## Appendix: Condensation threshold of ammonium halides in nitride ALD

A nitride process that uses a halide precursor and ammonia and releases the hydrogen halide HX brings together the two gases of the equilibrium

$$\mathrm{NH_4X(s)} \rightleftharpoons \mathrm{NH_3(g)} + \mathrm{HX(g)}. \tag{1}$$

We derive the temperature $T_c$ below which the solid is stable against given partial pressures of these gases, and apply the result to silicon nitride growth from Si₂Cl₆.

### 1. Premises and conventions

**P1.** The salt is a pure bulk solid in a single crystal phase. Its chemical potential $\mu_s(T)$ is taken to be independent of pressure and to contain no surface or interface term.

**P2.** The gas is an ideal mixture at total pressure $P$. A species with mole fraction $x_i$ has partial pressure $p_i=x_iP$ and chemical potential

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p_0}, \tag{2}$$

where $R$ is the molar gas constant and $p_0$ = 1 bar is the standard pressure. The partial pressures are those next to the surface considered, and gas and solid share the temperature $T$ of that surface.

**P3.** The standard enthalpy $\Delta H$ and standard entropy $\Delta S$ refer to the dissociation of one mole of salt, that is, to reaction (1) read from left to right. Both are positive and independent of temperature. Section 6 relaxes the temperature independence.

**P4.** The deposition chemistry sets the initial composition of the gas. Subsequent changes occur through reaction (1) at constant $T$ and $P$, with all other species inert. By the second law, the permitted direction of change is the one that lowers the Gibbs energy $G$. "Condensation" means that the formation of bulk solid is permitted in this sense; no rate is assigned to it.

### 2. Driving force for condensation

Let $\xi$ be the amount of salt formed. Forming $d\xi$ of solid removes $d\xi$ of each of the two gases, so at constant $T$ and $P$ the relation $dG=\sum_i\mu_i\,dn_i$ gives

$$\frac{dG}{d\xi}=\mu_s-\mu_{\mathrm{NH_3}}-\mu_{\mathrm{HX}}. \tag{3}$$

The standard Gibbs energy of dissociation is

$$\Delta G^\circ=\mu^\circ_{\mathrm{NH_3}}+\mu^\circ_{\mathrm{HX}}-\mu_s=\Delta H-T\Delta S. \tag{4}$$

Inserting (2) for both gases into (3) and combining the two logarithms yields

$$\frac{dG}{d\xi}=-\left(\Delta G^\circ+RT\ln Q\right),\qquad Q=\frac{p_{\mathrm{NH_3}}\,p_{\mathrm{HX}}}{p_0^2}. \tag{5}$$

Solid and gas coexist when this derivative vanishes. The value of $Q$ at coexistence is the equilibrium constant

$$K(T)=\exp\left(-\frac{\Delta G^\circ}{RT}\right)=\exp\left(\frac{\Delta S}{R}-\frac{\Delta H}{RT}\right). \tag{6}$$

With the saturation ratio $\sigma=Q/K$, equation (5) becomes

$$\frac{dG}{d\xi}=-RT\ln\sigma. \tag{7}$$

For $\sigma>1$ the formation of salt lowers $G$. For $\sigma<1$ it raises $G$, and any salt already present lowers $G$ by dissociating. The gas composition enters through the product of the two partial pressures, so an excess of one gas compensates for a shortage of the other.

At a given total pressure this product is bounded. The mole fractions of NH₃ and HX sum to at most one, and therefore

$$4x_{\mathrm{NH_3}}x_{\mathrm{HX}}=(x_{\mathrm{NH_3}}+x_{\mathrm{HX}})^2-(x_{\mathrm{NH_3}}-x_{\mathrm{HX}})^2\le 1 .$$

Multiplication by $P^2/4p_0^2$ gives

$$Q\le\frac{P^2}{4p_0^2}, \tag{8}$$

with equality for an undiluted equimolar mixture.

### 3. The threshold temperature

Hold the partial pressures fixed and regard $T$ as the variable. Equations (4), (5) and (7) give

$$RT\ln\sigma=\Delta H-TD,\qquad D=\Delta S-R\ln Q. \tag{9}$$

We restrict the total pressure to $P\le 2p_0$. Then (8) gives $Q\le1$, and with P3 it follows that $D\ge\Delta S>0$. The right-hand side of the first equation in (9) is thus a straight line in $T$ with positive intercept and negative slope. It has a single zero, at $T=\Delta H/D$:

$$\boxed{\,T_c=\frac{\Delta H}{\Delta S-R\ln\left(p_{\mathrm{NH_3}}\,p_{\mathrm{HX}}/p_0^2\right)}\,} \tag{10}$$

To establish on which side the solid is stable, substitute $D=\Delta H/T_c$ in (9) and divide by $RT$:

$$\ln\sigma=\frac{\Delta H}{R}\left(\frac1T-\frac1{T_c}\right). \tag{11}$$

Because $\Delta H>0$, the saturation ratio exceeds one for $T<T_c$ and is less than one for $T>T_c$. Under P1–P4, solid NH₄X therefore condenses below $T_c$ and dissociates above it.

The threshold does not depend on the choice of standard pressure. If $p_0$ is replaced by $\lambda p_0$, each $\mu_i^\circ$ must increase by $RT\ln\lambda$ to leave (2) unchanged. By (4), $\Delta S$ then becomes $\Delta S-2R\ln\lambda$, while $\Delta H$ is unaffected. At the same time $-R\ln Q$ increases by $2R\ln\lambda$. The two changes cancel in $D$, provided that $\Delta S$ and $Q$ refer to the same standard pressure.

### 4. Dependence on pressure and on the salt parameters

The reciprocal of (10), $1/T_c=(\Delta S-R\ln Q)/\Delta H$, is linear in $\ln Q$. Differentiation gives $-dT_c/T_c^2=-(R/\Delta H)\,d\ln Q$. Now $Q$ is proportional to $p_{\mathrm{HX}}$ at fixed ammonia pressure and to $P^2$ at fixed composition, so

$$\left(\frac{\partial T_c}{\partial\ln p_{\mathrm{HX}}}\right)_{p_{\mathrm{NH_3}}}=\frac{RT_c^2}{\Delta H},\qquad \left(\frac{\partial T_c}{\partial\ln P}\right)_{x_i}=\frac{2RT_c^2}{\Delta H}. \tag{12}$$

Since $T_c$ increases with $Q$, the bound (8) implies

$$T_c\le T_{\max}=\frac{\Delta H}{\Delta S-2R\ln\left(P/2p_0\right)}. \tag{13}$$

A surface hotter than $T_{\max}$ is undersaturated for every gas composition at total pressure $P$. This conclusion holds throughout an ALD cycle at that pressure, whatever the timing or overlap of the pulses.

For a colder surface, the condition $Q<K$ can be solved for the by-product pressure. The surface is undersaturated if

$$p_{\mathrm{HX}}<p^*_{\mathrm{HX}}=\frac{p_0^2\,K(T)}{p_{\mathrm{NH_3}}}. \tag{14}$$

This is the level below which HX must be kept while ammonia is present at pressure $p_{\mathrm{NH_3}}$.

The response of the threshold to the salt parameters at fixed $Q$ also follows from (10):

$$\frac{\partial T_c}{\partial\Delta H}=\frac{T_c}{\Delta H},\qquad \frac{\partial T_c}{\partial\Delta S}=-\frac{T_c^2}{\Delta H}. \tag{15}$$

### 5. Depletion of the gas below the threshold

Consider a parcel of gas that initially contains amounts $a$ of NH₃ and $b$ of HX in a total amount $N>a+b$, the remainder being inert. After an amount $\xi$ of salt has formed at constant $P$,

$$Q(\xi)=\frac{(a-\xi)(b-\xi)}{(N-2\xi)^2}\,\frac{P^2}{p_0^2}. \tag{16}$$

Its logarithmic derivative is

$$\frac{d\ln Q}{d\xi}=-\frac1{a-\xi}-\frac1{b-\xi}+\frac4{N-2\xi}. \tag{17}$$

For positive $u$ and $v$, the inequality $(u-v)^2\ge0$ is equivalent to $1/u+1/v\ge4/(u+v)$. With $u=a-\xi$ and $v=b-\xi$ we have $u+v<N-2\xi$, so (17) is negative. By (5), $d^2G/d\xi^2=-RT\,d\ln Q/d\xi$ is then positive, and $G$ has a single minimum.

Let $T_c$ denote the threshold of the initial gas. For $T\ge T_c$ the slope of $G$ at $\xi=0$ is not negative, and the minimum lies at $\xi=0$. For $T<T_c$ the initial slope is negative. As $\xi$ approaches the smaller of $a$ and $b$, $Q$ tends to zero and the slope becomes positive, so the minimum lies in between, where $Q(\xi)=K(T)$. For $b<a$, solving this condition for $T$ as in Section 3 gives the temperature at which a fraction $f=\xi/b$ of the HX is bound as salt at equilibrium:

$$T_f=\frac{\Delta H}{\Delta S-R\ln Q(fb)}. \tag{18}$$

It equals $T_c$ at $f=0$ and decreases as $f$ grows.

### 6. A constant heat-capacity difference

Let the dissociation have a constant heat-capacity change $\Delta C_p$, and let $\Delta H$ and $\Delta S$ now denote the values at a reference temperature $T_r$. The temperature derivatives of the reaction enthalpy and entropy are $\Delta C_p$ and $\Delta C_p/T$. Integration from $T_r$ adds $\Delta C_p(T-T_r)$ to the enthalpy and $\Delta C_p\ln(T/T_r)$ to the entropy. The coexistence condition becomes

$$\Delta H-TD+\Delta C_p\,g(T)=0,\qquad g(T)=T-T_r-T\ln\frac{T}{T_r}. \tag{19}$$

Put $T=T_c+\delta T$, with $T_c$ from (10). The terms $\Delta H-T_cD$ cancel, and to first order in $\Delta C_p$

$$\delta T=\frac{\Delta C_p\,g(T_c)}{D}. \tag{20}$$

Since $g(T_r)=0$ and $g'(T)=-\ln(T/T_r)$, the function $g$ is negative on both sides of $T_r$. A negative $\Delta C_p$ therefore raises the threshold for $T_c\ne T_r$.

### 7. Illustration: silicon nitride from Si₂Cl₆

We represent NH₄Cl by a model salt with the assumed round values $\Delta H$ = 180 kJ/mol and $\Delta S$ = 290 J/(mol K). All results below belong to this model. The net reaction of a full cycle is assumed to be

$$3\,\mathrm{Si_2Cl_6}+8\,\mathrm{NH_3}\rightarrow2\,\mathrm{Si_3N_4}+18\,\mathrm{HCl}+3\,\mathrm{H_2}, \tag{21}$$

which balances Si, Cl, N and H. We further assume that the Si₂Cl₆ is fully converted and that the effluent of a whole cycle mixes into one gas.

For each mole of Si₂Cl₆, let $r$ moles of NH₃ and $s$ moles of inert carrier be supplied. Reaction (21) consumes 8/3 moles of NH₃ and releases 6 moles of HCl and 1 mole of H₂. Per mole of precursor, the effluent therefore has

$$a=r-\tfrac83,\qquad b=6,\qquad N=a+b+1+s=r+s+\tfrac{13}{3}. \tag{22}$$

Take $P$ = 1 mbar, $r$ = 50 and $s$ = 50. Equations (22), (5), (9), (10) and (13) then give the following values.

| Quantity | Value |
|---|---|
| $p_{\mathrm{NH_3}}=aP/N$ | 0.454 mbar |
| $p_{\mathrm{HCl}}=bP/N$ | 0.0575 mbar |
| $Q$ | 2.61 × 10⁻⁸ |
| $-R\ln Q$ | 145 J/(mol K) |
| $D$ | 435 J/(mol K) |
| Threshold $T_c$ | 414 K |
| Upper bound $T_{\max}$ | 432 K |

By (12), the threshold moves by 7.90 K per unit of $\ln p_{\mathrm{HCl}}$. A tenfold reduction of the HCl pressure at fixed ammonia pressure lowers it, according to (10), to 396 K. By (15), an increase of 1 kJ/mol in $\Delta H$ raises $T_c$ by 2.3 K, and an increase of 1 J/(mol K) in $\Delta S$ lowers it by 0.95 K. With an assumed $\Delta C_p$ = −20 J/(mol K) and an assumed reference temperature $T_r$ = 300 K, the first-order shift (20) is 0.88 K, and the numerical root of (19) gives a shift of 0.90 K. The remaining figures use $\Delta C_p=0$.

A substrate at 800 K lies above $T_{\max}$, so the bulk model salt is unstable on it for every composition at this total pressure. In the mixed effluent its saturation ratio is 1.1 × 10⁻¹¹. An exhaust wall at 350 K lies below $T_c$ and sees a saturation ratio of 1.4 × 10⁴ in the same gas. By (14), keeping this wall undersaturated at unchanged ammonia pressure requires an HCl pressure below 4.2 × 10⁻⁶ mbar.

The HCl pressure is varied in the figure, which shows the threshold (10) at the effluent's ammonia pressure of 0.454 mbar and at one tenth and one hundredth of it; the model salt is stable below each curve. Along the top curve, $T_c$ falls from 414 K at the effluent's HCl pressure to the wall temperature of 350 K only after about four decades, at $p^*_{\mathrm{HCl}}$. Because only the product of the two pressures enters, each tenfold reduction of the ammonia pressure moves this crossing to a tenfold higher HCl pressure.

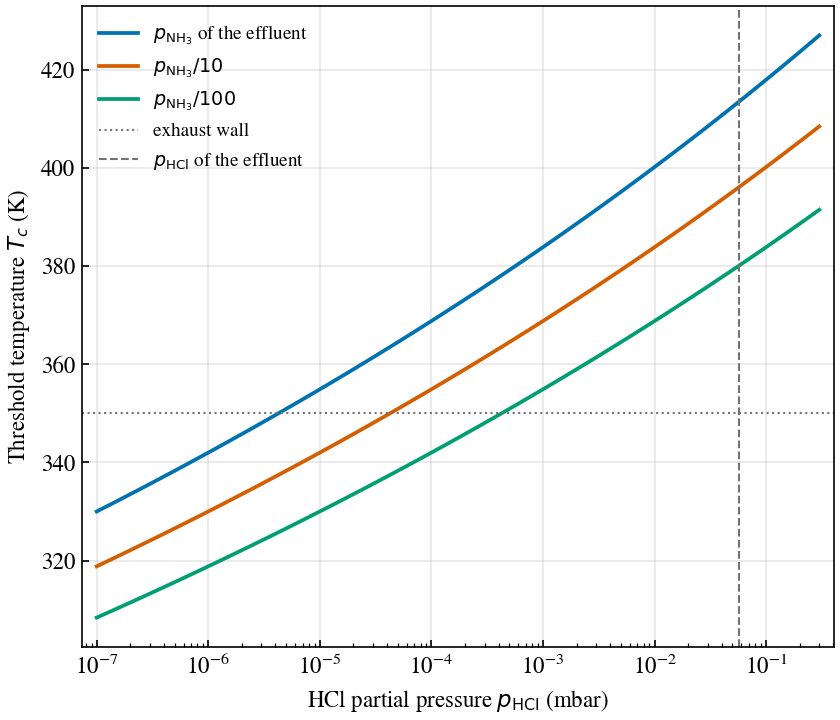

When the effluent is cooled at constant total pressure, the model salt first becomes stable at 414 K. By (18), it binds 90 % of the HCl at equilibrium at 397 K and 99 % at 381 K.